\section*{Why does an elliptical hole raise the stress by a factor $1+2a/b$?}

\textbf{Question.} A free-standing aluminium film has an elliptical hole etched through it. The semi-axes of the hole are $a$ and $b$, and the film is pulled in its own plane, at right angles to the axis of length $2a$, by a remote tension $\sigma$. How does linear elasticity give the stress $\sigma(1+2a/b)$ at the ends of this axis, and how does the radius of curvature there come in? Why are the ends of the other axis in compression, by an amount that does not depend on the shape of the ellipse? I would like to see every step, and then the numbers for $a=$ 500 nm, $b=$ 200 nm and $\sigma=$ 20 MPa.

\medskip
\textbf{Answer.} The plan is to write the stresses in terms of two analytic functions, map the outside of the ellipse onto the outside of a circle, and fix the two functions by the conditions at the edge and far away.

\subsection*{1. Premises and conventions}

The film is modelled as a flat sheet of uniform thickness, unbounded in the $xy$ plane and in plane stress. Tension counts as positive. The material is homogeneous, isotropic and linearly elastic, with shear modulus $\mu>0$ and Poisson ratio $-1<\nu<1/2$. Strains are small and there are no body forces. Hooke's law for plane stress then reads
\begin{equation}
\varepsilon_{xx}+\varepsilon_{yy}=\frac{1-\nu}{2\mu(1+\nu)}\,(\sigma_{xx}+\sigma_{yy}),
\label{hooke1}
\end{equation}
\begin{equation}
\varepsilon_{xx}-\varepsilon_{yy}+2i\varepsilon_{xy}=\frac{1}{2\mu}\,(\sigma_{xx}-\sigma_{yy}+2i\sigma_{xy}).
\label{hooke2}
\end{equation}

The edge of the hole is $x=a\cos\theta$, $y=b\sin\theta$, and it is free of traction. Far away $\sigma_{yy}\to\sigma>0$, while $\sigma_{xx}$ and $\sigma_{xy}$ tend to zero. With $r$ the distance from the centre, the departure from this uniform state is required to fall at least as fast as $1/r^2$ in the stresses and, apart from a rigid motion, as $1/r$ in the displacements.

\subsection*{2. Stresses from two analytic functions}

Let $z=x+iy$, let a bar denote the complex conjugate and a prime the derivative with respect to $z$. Take two functions $\varphi(z)$ and $\psi(z)$, analytic and single-valued in the film, and try the displacement
\begin{equation}
2\mu(u_x+iu_y)=\kappa\varphi-z\overline{\varphi'}-\overline{\psi},\qquad \kappa=\frac{3-\nu}{1+\nu}.
\label{disp}
\end{equation}
It is single-valued, so the film fits together around the hole.

To obtain the strains, use $\partial_z=\frac12(\partial_x-i\partial_y)$ and $\partial_{\bar z}=\frac12(\partial_x+i\partial_y)$. For any displacement,
\begin{equation}
\varepsilon_{xx}+\varepsilon_{yy}=2\,\mathrm{Re}\,\partial_z(u_x+iu_y),\qquad
\varepsilon_{xx}-\varepsilon_{yy}+2i\varepsilon_{xy}=2\,\partial_{\bar z}(u_x+iu_y).
\end{equation}
Inserting (\ref{disp}) gives $2\mu(\varepsilon_{xx}+\varepsilon_{yy})=2(\kappa-1)\,\mathrm{Re}\,\varphi'$. Since $\kappa-1=2(1-\nu)/(1+\nu)$, Hooke's law (\ref{hooke1}) turns this into
\begin{equation}
\sigma_{xx}+\sigma_{yy}=4\,\mathrm{Re}\,\varphi'=2\left(\varphi'+\overline{\varphi'}\right).
\label{sum}
\end{equation}
The second combination, with (\ref{hooke2}), becomes
\begin{equation}
\sigma_{xx}-\sigma_{yy}+2i\sigma_{xy}=-2\left(z\overline{\varphi''}+\overline{\psi'}\right).
\label{dif}
\end{equation}

These stresses must be in equilibrium. The two force balances, the first plus $i$ times the second, combine into
\begin{equation}
\partial_{\bar z}(\sigma_{xx}+\sigma_{yy})+\partial_z(\sigma_{xx}-\sigma_{yy}+2i\sigma_{xy})=0.
\end{equation}
By (\ref{sum}) the first term is $2\overline{\varphi''}$, and by (\ref{dif}) the second is $-2\overline{\varphi''}$. The balance therefore holds for every choice of $\varphi$ and $\psi$, and what remains is to meet the boundary conditions.

\subsection*{3. The condition at a free edge}

Let $n=n_x+in_y$ be the unit normal on the edge. Writing out the components of the traction $t$ shows that
\begin{equation}
t_x+it_y=\frac12\left[(\sigma_{xx}+\sigma_{yy})\,n+(\sigma_{xx}-\sigma_{yy}+2i\sigma_{xy})\,\bar n\right].
\end{equation}
Going round the hole anticlockwise with arc length $s$, the normal pointing into the film is $n=-i\,dz/ds$. With (\ref{sum}) and (\ref{dif}) this gives
\begin{equation}
(t_x+it_y)\,ds=-i\left[\left(\varphi'+\overline{\varphi'}\right)dz+\left(z\overline{\varphi''}+\overline{\psi'}\right)d\bar z\right]
=-i\,d\left[\varphi+z\overline{\varphi'}+\overline{\psi}\right].
\end{equation}
The edge is free of traction if the last bracket is constant along it. An additive constant in $\psi$ changes no stress, so that constant may be set to zero. After conjugation the condition is
\begin{equation}
\psi=-\overline{\varphi}-\bar z\,\varphi'\qquad\mbox{on the edge.}
\label{free}
\end{equation}

At a free edge the normal and shear components of the traction vanish. The hoop stress $\sigma_t$, which acts along the edge, then equals the sum of the two normal stresses. This sum does not depend on the axes chosen, so
\begin{equation}
\sigma_t=4\,\mathrm{Re}\,\varphi'\qquad\mbox{on the edge.}
\label{hoopdef}
\end{equation}

\subsection*{4. Mapping the ellipse onto a circle}

Introduce a variable $\zeta$ by
\begin{equation}
z=R\left(\zeta+\frac{m}{\zeta}\right),\qquad R=\frac{a+b}{2},\qquad m=\frac{a-b}{a+b}.
\label{map}
\end{equation}
On the unit circle $\zeta=e^{i\theta}$ this gives $x=R(1+m)\cos\theta=a\cos\theta$ and $y=R(1-m)\sin\theta=b\sin\theta$, which is the edge of the hole.

Because $a$ and $b$ are positive, $|m|<1$. Two points $\zeta_1\neq\zeta_2$ with the same $z$ would need $\zeta_1\zeta_2=m$, which is impossible when neither lies inside the unit circle. The derivative $dz/d\zeta=R(1-m/\zeta^2)$ has no zero there either. The region $|\zeta|\geq1$ thus represents the film and its edge point by point.

\subsection*{5. Finding the two functions}

Far away (\ref{sum}) must give $\sigma$ and (\ref{dif}) must give $-\sigma$. Both hold if $\varphi\to\sigma z/4$ and $\psi\to\sigma z/2$, with corrections of order $1/z$. This suggests the trial function, with a real number $A$ to be determined,
\begin{equation}
\varphi=\frac{\sigma R}{4}\left(\zeta+\frac{A}{\zeta}\right),\qquad
\varphi'=\frac{d\varphi/d\zeta}{dz/d\zeta}=\frac{\sigma}{4}\,\frac{\zeta^2-A}{\zeta^2-m}.
\end{equation}
On the unit circle $\bar\zeta=1/\zeta$, hence $\bar z=R(1/\zeta+m\zeta)$ and $\overline{\varphi}=(\sigma R/4)(1/\zeta+A\zeta)$. The edge condition (\ref{free}) then prescribes
\begin{equation}
\psi=-\frac{\sigma R}{4}\left[\frac1\zeta+A\zeta+\frac{(1+m\zeta^2)(\zeta^2-A)}{\zeta(\zeta^2-m)}\right].
\label{psi}
\end{equation}
The right-hand side is analytic for all finite $|\zeta|\geq1$, because its poles at $\zeta=0$ and $\zeta^2=m$ lie inside the unit circle. It can therefore serve as $\psi$ in the whole film.

For large $\zeta$ it behaves as $-(\sigma R/4)(A+m)\zeta$ plus terms of order $1/\zeta$, whereas the remote load requires $(\sigma R/2)\zeta$. Equating the two gives
\begin{equation}
A=-(2+m),\qquad
\varphi'=\frac{\sigma}{4}\,\frac{\zeta^2+2+m}{\zeta^2-m}.
\label{phi}
\end{equation}
All the conditions of section 1 are now met.

\subsection*{6. Why this is the solution}

Suppose there were a second state meeting the same conditions. Subtract the two states and remove any rigid motion. The difference has no traction on the hole, displacements of order $1/r$ and stresses of order $1/r^2$.

By the work theorem, twice its strain energy per unit thickness inside a large circle of radius $L$ equals the integral of traction times displacement around that circle. This integral is of order $L\cdot L^{-2}\cdot L^{-1}=L^{-2}$ and tends to zero as $L$ grows. For the stated $\mu$ and $\nu$ the energy density is positive wherever there is strain. The difference therefore has no strain and no stress, and the two states have the same stresses.

\subsection*{7. The stress around the edge}

Put $\zeta=e^{i\theta}$ in (\ref{phi}) and use (\ref{hoopdef}). Multiplying numerator and denominator by $e^{-2i\theta}-m$ and taking the real part gives
\begin{equation}
\sigma_t(\theta)=\sigma\,\frac{1-2m-m^2+2\cos2\theta}{1+m^2-2m\cos2\theta}.
\label{hoop}
\end{equation}

To locate the extremes, treat this as a function of $C=\cos2\theta$:
\begin{equation}
\frac{d\sigma_t}{dC}=\sigma\,\frac{2(1+m)^2(1-m)}{(1+m^2-2mC)^2}>0.
\end{equation}
The hoop stress is thus largest at $C=1$, the ends of the axis $2a$, and smallest at $C=-1$, the ends of the axis $2b$.

At $C=1$ the numerator is $3-2m-m^2=(3+m)(1-m)$ and the denominator is $(1-m)^2$. With $3+m=(4a+2b)/(a+b)$ and $1-m=2b/(a+b)$,
\begin{equation}
\sigma_{\max}=\sigma\,\frac{3+m}{1-m}=\sigma\left(1+\frac{2a}{b}\right).
\label{inglis}
\end{equation}

At $C=-1$ the numerator is $-(1+m)^2$ and the denominator is $(1+m)^2$. The shape parameter cancels:
\begin{equation}
\sigma_{\min}=-\sigma.
\label{comp}
\end{equation}
This answers the question about the compression: it has the magnitude of the remote tension for every ratio $a/b$.

The radius of curvature of the edge is
\begin{equation}
\rho(\theta)=\frac{(a^2\sin^2\theta+b^2\cos^2\theta)^{3/2}}{ab},
\end{equation}
which at $\theta=0$ is $\rho=b^2/a$. Hence $a/b=\sqrt{a/\rho}$, and (\ref{inglis}) can be written as
\begin{equation}
\sigma_{\max}=\sigma\left(1+2\sqrt{\frac{a}{\rho}}\right).
\label{rho}
\end{equation}
For a circle the factor is 3. At fixed $a$ it grows without bound as $\rho\to0$. Neither $\mu$ nor $\nu$ appears in it.

The edge passes from tension to compression where the numerator of (\ref{hoop}) vanishes. Writing $\cos2\theta=2\cos^2\theta-1$ turns this into $4\cos^2\theta=(1+m)^2$, so that
\begin{equation}
|\cos\theta|=\frac{1+m}{2}=\frac{a}{a+b},\qquad |x|=\frac{a^2}{a+b}.
\label{zero}
\end{equation}

\subsection*{8. A check by force balance}

On the $x$ axis to the right of the hole all the functions are real, and (\ref{sum}) and (\ref{dif}) give
\begin{equation}
\sigma_{yy}=2\varphi'+x\varphi''+\psi'=\frac{d}{dx}\left(\varphi+x\varphi'+\psi\right).
\end{equation}
The bracket vanishes at $x=a$ by (\ref{free}), and at large $x$ it equals $\sigma x$ plus terms of order $1/x$. Therefore
\begin{equation}
\int_a^\infty(\sigma_{yy}-\sigma)\,dx=\sigma a.
\end{equation}
The material on the right carries, per unit thickness, the extra force $\sigma a$ that the right half of the hole leaves uncarried. By symmetry the left side does the same.

\subsection*{9. Numbers for the aluminium film}

The film is treated as the isotropic sheet of section 1, with $a=$ 500 nm, $b=$ 200 nm and $\sigma=$ 20 MPa. The radius of curvature at the ends of the axis $2a$ is $\rho=b^2/a=$ 80.0 nm, and the stress factor is $1+2a/b=$ 6.00. The results are:
\begin{itemize}
\item at the ends of the axis $2a$, a tension of 120 MPa;
\item at the ends of the axis $2b$, a compression of 20.0 MPa;
\item zero hoop stress at $|x|=$ 357 nm, by (\ref{zero}).
\end{itemize}

If the same hole is turned by a quarter turn, so that its long axis lies along the load, $a$ and $b$ change places. The largest hoop stress on the edge is then 36.0 MPa, lower by a factor of 3.33, while the compression at the ends of the axis along the load keeps its value. For this model film, the orientation of the hole changes the peak tension at its edge at unchanged hole area and unchanged remote load.

The hole with its long axis across the load has a higher peak tension than the same hole turned along the load, and a circular hole lies between them. The hoop stress (\ref{hoop}) is plotted for the three over a quarter of the edge, from the end of the axis across the load at $\theta=0$ to the end of the axis along it, with $\sigma=$ 20 MPa held fixed. The higher the peak, the smaller the $\theta$ at which the edge passes into compression, yet all three curves end at the same value $-\sigma$.

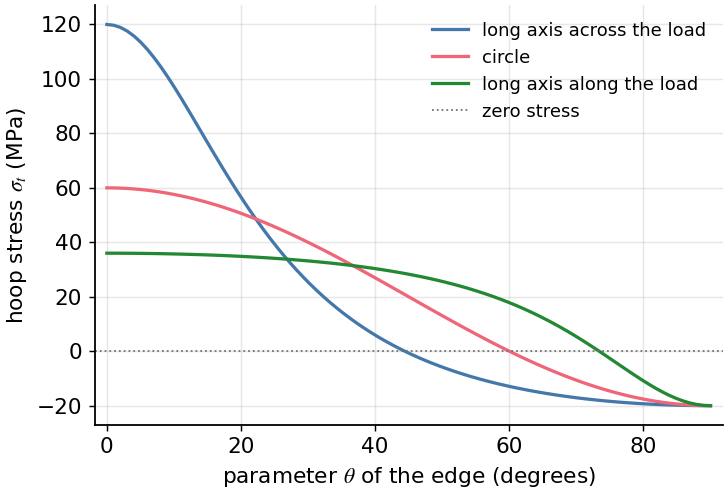

